# Choosing a k point to test PAW Berry-curvature links

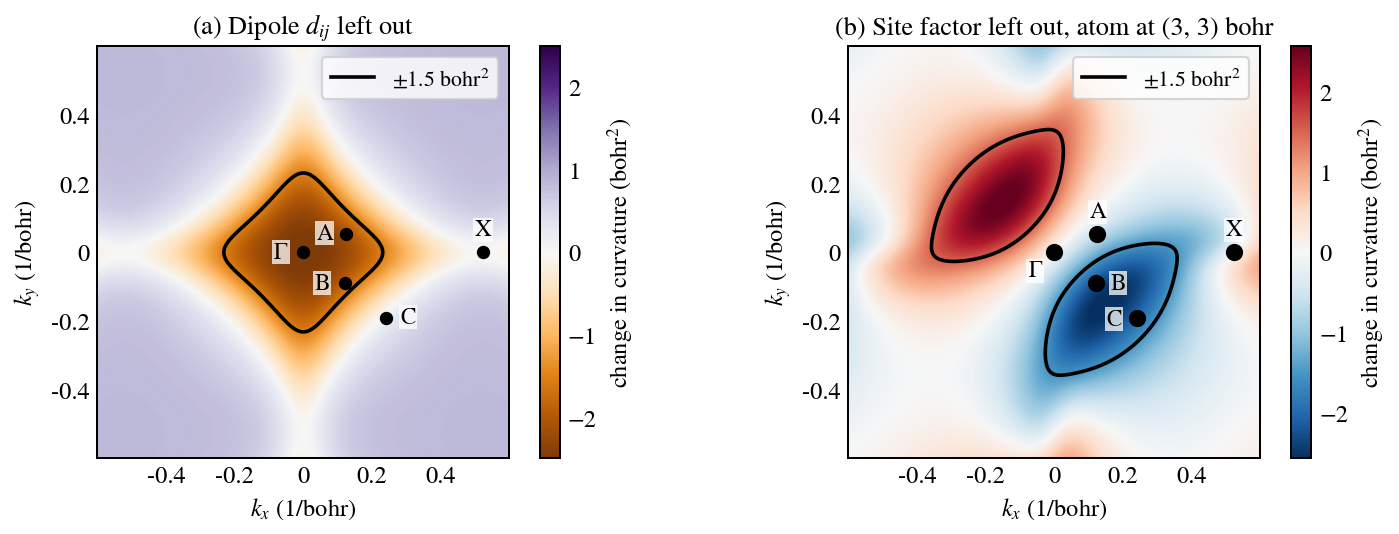

In the projector augmented-wave (PAW) method, the overlap between states at $\mathbf k$ and $\mathbf k+\mathbf b$ needs an augmentation term. For an atom at $\boldsymbol\rho$ and small $\mathbf b$, its matrix elements are

$$e^{-i\mathbf b\cdot\boldsymbol\rho}\left[Q_{ij}(0)-i\mathbf b\cdot\mathbf d_{ij}\right],$$

where $Q_{ij}(0)$ is the missing charge and $\mathbf d_{ij}$ the missing dipole about the atom. Omitting either the dipole or the site factor $e^{-i\mathbf b\cdot\boldsymbol\rho}$ still leaves links that become unitary as $b\to0$, so the curvature itself must be compared with a reference. The maps show the resulting errors for the lower band of a two-dimensional square-lattice model with one s and one p₊ orbital per cell.

## One point for both omissions

With a detection threshold of 1.5 bohr², a suitable point must lie inside a black contour in both panels. Only one of the marked points does. Its shifts are about −1.8 bohr² in (a) and −2.2 bohr² in (b). The omissions contribute additively to the Berry connection, so together they lower the curvature by about 4.0 bohr².

The sign matters as much as the size. Under $\mathbf k\to-\mathbf k$, map (a) is unchanged while (b) exchanges red and blue. At the inverted partner of the chosen point, the combined error is therefore only about $-1.8+2.2=0.4$ bohr²: a code with both faults could pass there.

## Separating the faults

Γ isolates the dipole: its error is near the extreme of (a), while (b) vanishes. C does the reverse, lying on near-white in (a) and deep blue in (b). X detects neither.

The atomic position is also a test setting. Along the displacement direction used here, the error in (b) is proportional to $|\boldsymbol\rho|$. Keeping it above threshold at the chosen point requires each coordinate to be at least about $3\times1.5/2.2\approx2.0$ bohr. For another material or displacement direction, the maps must be recalculated before selecting a point.